# Facet width from isotherm curvature and undercooling

A flat facet normal to the growth axis, which cuts a convex melting isotherm of radius $R$ in a normal temperature gradient $G$ and has greatest undercooling $\Delta T$, has the width

$$
w=\sqrt{\frac{8R\,\Delta T}{G}}\qquad (w\ll R).
$$

We derive this first for a prescribed temperature field. We then let the facet disturb the heat flow, which fixes the meaning of $G$ when the gradients in crystal and melt differ.

## 1. Conventions and premises

The $z$ axis is the growth axis and points from the crystal into the melt. The distance from this axis is $r$. We work in the frame in which the isotherms are at rest, so the crystal moves in the $-z$ direction at the growth speed $v$.

The melting isotherm is the surface on which the temperature equals the equilibrium temperature $T_m$ of crystal and melt. We call it **convex** when the crystal bulges into the melt, so that its centre of curvature lies on the crystal side, and we count $R$ positive in that case. The apex of the isotherm is at $z=0$.

The local undercooling of the interface is $U=T_m-T$, and $\Delta T$ is the greatest value of $U$ on the facet. The width $w$ is the full diameter of the facet, and $a=w/2$ is its radius.

The premises are these.

- **P1. One equilibrium temperature.** The melt has a uniform and constant dopant concentration $C$, and $T_m$ is the liquidus temperature at that concentration. The model contains no shift of $T_m$ by interface curvature. No part of the interface is hotter than $T_m$.
- **P2. Rough interface.** Away from the facet the interface is atomically rough and grows at zero undercooling. It therefore lies on the melting isotherm.
- **P3. Facet.** The facet is a plane normal to the axis and joins the rough interface without a gap. It advances as a whole, relative to the crystal, at a speed $f(\Delta T)$ set by its coldest point. The function $f$ is smooth, with $f(0)=0$ and $f'>0$ for $\Delta T>0$, and it reaches the value $v$.
- **P4. Temperature field.** The melting isotherm is a spherical cap of radius $R$ centred on the axis. In the layer that contains the facet, the temperature varies linearly with the normal distance from this cap, with a gradient $G>0$ towards the melt. The facet does not alter this field.
- **P5. Steady growth.** The quantities $R$, $G$ and $v$ are constant in time, and the facet lies inside the crystal, whose diameter is $D$.

Section 4 relaxes the linear profile of P4, and Section 6 replaces the unaltered field by a solution of the heat conduction problem.

## 2. Undercooling on the facet

The centre of the sphere lies on the axis at $z=-R$. A point $(r,z)$ is at the distance

$$
\rho=\sqrt{r^2+(z+R)^2}
$$

from that centre. The normals of a sphere are its radii, so the signed normal distance from the isotherm is $n=\rho-R$, positive on the melt side. By P4 the temperature is

$$
T=T_m+Gn=T_m+G(\rho-R). \tag{1}
$$

By P3 the facet is a plane, which we write as $z=-h$. It cuts the cap in a circle of nonzero radius when it lies behind the apex, so we take $0<h<R$. The region between this plane and the cap is filled with melt colder than $T_m$.

On the plane we have $z+R=R-h$. Inserting this in (1) gives the undercooling along the facet:

$$
U(r)=G\left[R-\sqrt{r^2+(R-h)^2}\,\right]. \tag{2}
$$

Its radial derivative is

$$
\frac{dU}{dr}=-\frac{Gr}{\sqrt{r^2+(R-h)^2}},
$$

which is negative for every $r>0$. The undercooling is therefore greatest on the axis. Setting $r=0$ in (2) gives $\Delta T=G[R-(R-h)]=Gh$, or

$$
h=\frac{\Delta T}{G}. \tag{3}
$$

The facet thus lags behind the apex of the isotherm by the distance over which the temperature falls by $\Delta T$.

## 3. The edge of the facet

By P3 the edge belongs both to the facet and to the rough interface. By P2 the rough interface has zero undercooling, so the edge satisfies $U(a)=0$. The facet cannot extend farther, because (2) is negative for $r>a$, and P1 excludes an interface hotter than $T_m$.

With (2), the condition $U(a)=0$ reads

$$
a^2+(R-h)^2=R^2 .
$$

Expanding the square and cancelling $R^2$ leaves

$$
a^2=2Rh-h^2=h\,(2R-h). \tag{4}
$$

We now put $w=2a$ and take $h$ from (3):

$$
w=\sqrt{\frac{8R\,\Delta T}{G}-4\left(\frac{\Delta T}{G}\right)^2}. \tag{5}
$$

Equation (5) follows from P1–P5 for the whole range $0<\Delta T<GR$, with no expansion.

## 4. The narrow facet

### Limit of the width

Define the dimensionless undercooling

$$
\varepsilon=\frac{\Delta T}{GR}=\frac{h}{R}
$$

and the length

$$
w_0=\sqrt{\frac{8R\,\Delta T}{G}}. \tag{6}
$$

Taking the factor $w_0$ out of the root in (5) gives

$$
w=w_0\sqrt{1-\frac{\varepsilon}{2}}=w_0\left[1-\frac{\varepsilon}{4}+O(\varepsilon^2)\right]. \tag{7}
$$

To connect $\varepsilon$ with the ratio $w/R$, we use $h<R$ in (4). This gives $a^2>Rh$, and division by $R^2$ gives

$$
\varepsilon<\left(\frac{w}{2R}\right)^2 .
$$

Hence $w\ll R$ implies $\varepsilon\ll1$, and (7) reduces to $w=w_0$. **This is the stated result.** Since $\varepsilon=w_0^2/(8R^2)$, the leading relative correction in (7) is $-w_0^2/(32R^2)$.

The factor 8 has two sources. Near its apex the sphere is the paraboloid $z=-r^2/(2R)$, which meets the plane $z=-h$ at $a^2=2Rh$ and supplies a factor 2. Squaring $w=2a$ supplies a factor 4.

### Profile of the undercooling

On the facet $R^2-\rho^2=a^2-r^2$, by (4). Multiplying and dividing (2) by $R+\rho$, and then using (3) and (4), we obtain

$$
U(r)=G\,\frac{a^2-r^2}{R+\rho}=\Delta T\left(1-\frac{r^2}{a^2}\right)\frac{2R-h}{R+\rho}.
$$

Between centre and edge $\rho$ rises from $R-h$ to $R$, so the last factor falls from 1 to $1-\varepsilon/2$. For a narrow facet the profile is therefore the parabola

$$
U(r)=\Delta T\left(1-\frac{r^2}{a^2}\right)=G\left(h-\frac{r^2}{2R}\right). \tag{8}
$$

### A gradient that varies along the normal

Let the isotherms remain concentric spheres, but let the profile have a quadratic term with a fixed dimensionless coefficient $b$:

$$
T=T_m+G\left(n+b\,\frac{n^2}{R}+\dots\right).
$$

Here $G$ is the gradient on the melting isotherm itself, and we keep the definition $\varepsilon=\Delta T/(GR)$. At the facet centre $n=-h$, so that $\varepsilon=h/R-b\,(h/R)^2+\dots$, and inversion of this series gives $h/R=\varepsilon+b\varepsilon^2+\dots$

Equation (4) is a statement about a plane and a sphere and is unchanged. Inserting the new $h$ in it yields

$$
w=w_0\left[1+\left(\frac b2-\frac14\right)\varepsilon+O(\varepsilon^2)\right]. \tag{9}
$$

The spherically symmetric solution of Laplace's equation with the same $T_m$ and $G$ is $T=T_m+GR\,(1-R/\rho)$. It has $b=-1$, so its relative correction is $-3\varepsilon/4$. The coefficient of the correction thus depends on the temperature profile, while the leading term (6) is independent of $b$.

## 5. What fixes the undercooling

Sections 2 to 4 treat $\Delta T$ as known. Its value follows from the growth law in P3.

The facet advances through the crystal in the $+z$ direction at the speed $f(\Delta T)$, while the crystal carries it in the $-z$ direction at the speed $v$. Its position $z=-h$ therefore changes at the rate $f-v$. In the prescribed field (1), where $\Delta T=Gh$, this gives

$$
\frac{dh}{dt}=v-f(Gh).
$$

The lag is constant when

$$
f(\Delta T)=v. \tag{10}
$$

Because $f$ increases and reaches $v$, equation (10) has one solution. If the lag is smaller than its steady value, then $f<v$ and the lag grows. If it is larger, then $f>v$ and the lag shrinks. The steady state is therefore stable.

Within P3, the growth speed and the growth law fix $\Delta T$ through (10). The gradient converts $\Delta T$ into the lag (3), and the curvature converts the lag into the width (6).

## 6. Which gradient enters

### The heat flow problem

When crystal and melt have different gradients, replacing a cap of crystal by melt changes the temperature field. We replace P4 by the following premise.

- **P4′. Conduction.** Crystal and melt have constant thermal conductivities $\kappa_s$ and $\kappa_l$, and freezing releases the latent heat $L$ per unit volume of crystal. In a reference state without a facet, the interface is rough everywhere and lies on a convex isotherm of radius $R$, with positive normal gradients $G_s$ in the crystal and $G_l$ in the melt. The temperature disturbance caused by the facet obeys Laplace's equation in each phase and decays away from the interface. Its transport by melt flow and by the motion of the crystal is left out of the model.

The heat conducted into the crystal equals the heat arriving from the melt plus the latent heat. On the axis of the reference state this balance is

$$
\kappa_sG_s-\kappa_lG_l=Lv. \tag{11}
$$

Let $\zeta$ be the displacement of the interface from the reference surface, positive towards the melt. Across the facet, both the tilt of the reference surface and the slope of $\zeta$ are of order $w/R$. We keep first order in these slopes and drop their products. The reference surface then acts as a plane $n=0$ with constant $G_s$ and $G_l$, and the temperatures in the two phases are

$$
T_s=T_m+G_sn+\theta_s,\qquad T_l=T_m+G_ln+\theta_l,
$$

where $\theta_s$ and $\theta_l$ are the disturbances.

### Conditions at the interface

The temperature is continuous at $n=\zeta$, where it has the value $T_m-U$. The disturbances are themselves of first order, so they may be evaluated at $n=0$:

$$
-U=G_s\zeta+\theta_s=G_l\zeta+\theta_l. \tag{12}
$$

In steady growth every part of the interface advances along the axis at the same speed $v$. A tilt changes the normal speed in second order, so the release of latent heat is unchanged in first order. Subtracting (11) from the heat balance of the displaced interface leaves

$$
\kappa_s\,\frac{\partial\theta_s}{\partial n}=\kappa_l\,\frac{\partial\theta_l}{\partial n}\qquad\text{at } n=0. \tag{13}
$$

### Solution

The conditions are linear, so we treat one Fourier component, $\zeta=\zeta_q\cos qx$, where $q>0$ and $x$ is a coordinate along the interface. The solutions of Laplace's equation that decay into the crystal ($n<0$) and into the melt ($n>0$) are

$$
\theta_s=A_s\,e^{qn}\cos qx,\qquad \theta_l=A_l\,e^{-qn}\cos qx .
$$

Condition (13) gives $\kappa_sqA_s=-\kappa_lqA_l$, from which $q$ cancels. Condition (12) gives $A_l-A_s=(G_s-G_l)\,\zeta_q$. These two equations have the solution

$$
A_s=-\frac{\kappa_l\,(G_s-G_l)}{\kappa_s+\kappa_l}\,\zeta_q,\qquad
A_l=\frac{\kappa_s\,(G_s-G_l)}{\kappa_s+\kappa_l}\,\zeta_q .
$$

Inserting either amplitude in (12) gives

$$
U=-G_{\mathrm{eff}}\,\zeta,\qquad
G_{\mathrm{eff}}=\frac{\kappa_sG_s+\kappa_lG_l}{\kappa_s+\kappa_l}. \tag{14}
$$

The coefficient $G_{\mathrm{eff}}$ depends neither on $q$ nor on the direction of $x$. By superposition, (14) therefore holds point by point for any displacement of small slope.

On the rough interface $U=0$, so $\zeta=0$: the facet leaves the rough part where it was, and $R$ is the radius of that part. On the facet, $\zeta$ is the difference between the plane $z=-h$ and the reference surface $z=-r^2/(2R)$, so

$$
U(r)=G_{\mathrm{eff}}\left(h-\frac{r^2}{2R}\right).
$$

This is (8) with $G=G_{\mathrm{eff}}$. Its maximum is $\Delta T=G_{\mathrm{eff}}h$ and its zero lies at $a^2=2Rh$. Hence

$$
w=\sqrt{\frac{8R\,\Delta T}{G_{\mathrm{eff}}}},\qquad
G_{\mathrm{eff}}=\frac{2\kappa_lG_l+Lv}{\kappa_s+\kappa_l}, \tag{15}
$$

where we used (11) to eliminate $G_s$. As a mean with positive weights, $G_{\mathrm{eff}}$ lies between $G_l$ and $G_s$. For $G_s=G_l$ both amplitudes vanish and the unaltered field of P4 is recovered.

### Pairing the radius with the gradient

To leading order, the temperature in the melt just ahead of the facet is $T_m-U(r)+G_l\,(z+h)$. It reaches $T_m$ on the surface $z=-h+U(r)/G_l$, whose radius of curvature on the axis is

$$
R_l=R\,\frac{G_l}{G_{\mathrm{eff}}}. \tag{16}
$$

It follows that $R_l/G_l=R/G_{\mathrm{eff}}$. Formula (6) gives the same width for two pairs of arguments: the radius of the rough interface with $G_{\mathrm{eff}}$, or the radius of the disturbed isotherm in the melt with $G_l$.

## 7. Consequences

In this section $w\ll R$, and $G$ stands for $G_{\mathrm{eff}}$ when P4′ is used.

**Sign of the curvature.** For a concave isotherm $z=+r^2/(2|R|)$, a plane that cuts it in a circle lies at $z=d>0$. Inside the circle $T-T_m=G\,[d-r^2/(2|R|)]$ is positive, which P1 excludes. A central facet bounded by rough interface therefore requires a convex isotherm.

**Unequal principal radii.** For an isotherm $z=-x^2/(2R_1)-y^2/(2R_2)$, the undercooling on the plane $z=-h$ is $G\,[h-x^2/(2R_1)-y^2/(2R_2)]$. It vanishes on an ellipse with the full axes $w_i=\sqrt{8R_i\Delta T/G}$. The facet area is $\pi w_1w_2/4=2\pi\sqrt{R_1R_2}\,\Delta T/G$.

**Growth speed.** Take the model law $f\propto\Delta T^{\,p}$ with $p>0$, so that (10) gives $\Delta T\propto v^{1/p}$. Logarithmic differentiation of (15) at fixed $R$ and $G_l$ gives

$$
\frac{d\ln w}{d\ln v}=\frac12\left(\frac1p-\frac{Lv}{2\kappa_lG_l+Lv}\right). \tag{17}
$$

The first term comes from the rise of the undercooling and the second from the rise of the gradient. Faster growth widens the facet when $p<1+2\kappa_lG_l/(Lv)$.

**Facet core.** In steady growth the edge stays at $r=a$ and the solid moves parallel to the axis. The material frozen on the facet therefore fills a cylinder of diameter $w$, the facet core. Let the ratio of the dopant concentration in the solid to that in the melt be $k_f$ on the facet and $k_r$ on the rough interface. The core then holds the concentration $k_fC$ and its surroundings hold $k_rC$. The core's share $\phi$ of the cross-section and the mean concentration $\bar C_s$ are

$$
\phi=\frac{w^2}{D^2}=\frac{8R\,\Delta T}{GD^2},\qquad
\bar C_s=\left[k_r+(k_f-k_r)\,\phi\right]C. \tag{18}
$$

## 8. Numerical illustration: antimony-doped (111) silicon

Consider a model of a heavily antimony-doped silicon crystal growing along [111], with a (111) facet at the centre of a convex interface. We use P1–P3, P4′ and P5. The given conditions are a crystal diameter of 150 mm, a growth speed of 0.01 mm/s and an antimony concentration in the melt of 1.0 × 10²⁰ cm⁻³. The parameters in the table are assumed, and the results that follow are those of this model.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Radius of the rough interface | $R$ | 400 mm |
| Greatest undercooling at the given speed | $\Delta T$ | 1.5 K |
| Gradient in the melt | $G_l$ | 1 K/mm |
| Conductivity of the crystal | $\kappa_s$ | 20 W/(m K) |
| Conductivity of the melt | $\kappa_l$ | 50 W/(m K) |
| Latent heat per volume | $L$ | 4.0 × 10⁹ J/m³ |
| Segregation coefficient, rough interface | $k_r$ | 0.02 |
| Segregation coefficient, facet | $k_f$ | 0.03 |

**Gradient.** The melt supplies the heat flux $\kappa_lG_l$ = 50000 W/m², and freezing adds $Lv$ = 40000 W/m². The balance (11) gives $G_s$ = 4.50 K/mm, and (14) gives $G_{\mathrm{eff}}$ = 2 K/mm.

**Lag and width.** The facet lies $h=\Delta T/G_{\mathrm{eff}}$ = 0.750 mm behind the apex of the reference isotherm. By (15) its width is

$w=\sqrt{8Rh}$ = **49.0 mm**.

**Small parameters.** The ratio $w/R$ is 0.122, and the greatest slope in the linearisation of Section 6 is $a/R$ = 0.0612. The dimensionless undercooling is $\varepsilon$ = 0.00187. In a prescribed field (1) with the same value of the gradient, the unexpanded formula (5) gives a width smaller than (6) by 0.047 %.

**Choice of gradient.** Combining the radius $R$ with the melt gradient would give the larger width 69.3 mm, and combining it with the crystal gradient would give the smaller width 32.7 mm. The radius that belongs with the melt gradient is, by (16), $R_l$ = 200 mm, and this pair returns 49.0 mm.

The width (15) is compared in the plot with the widths obtained by combining $R$ with $G_l$ or with $G_s$, as the melt gradient varies at fixed $R$ = 400 mm, $\Delta T$ = 1.5 K and $v$ = 0.01 mm/s, with the material constants of the table and with $G_s$ taken from (11). Over the whole range the melt gradient gives too wide a facet and the crystal gradient too narrow a one. Below the marked value $G_l=Lv/(2\kappa_l)$ = 0.40 K/mm the latent heat is the larger term in $G_{\mathrm{eff}}$, so that for $G_l\to0$ the width (15) tends to the finite limit 91.7 mm, while the width computed with $G_l$ grows without bound.

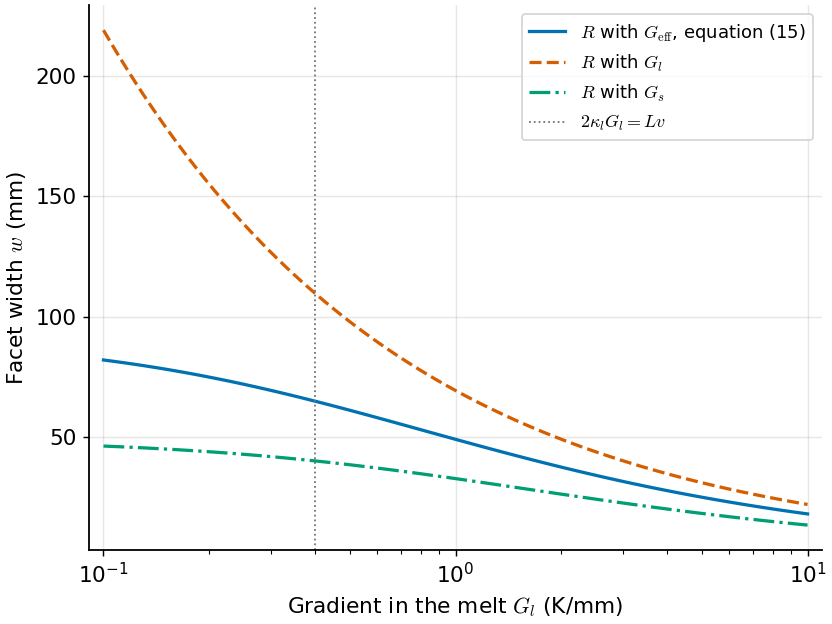

**Core.** By (18) the core takes up 10.7 % of the cross-section. It holds 3.0 × 10¹⁸ antimony atoms per cm³, against 2.0 × 10¹⁸ per cm³ outside it, and the mean over the cross-section is 2.11 × 10¹⁸ per cm³.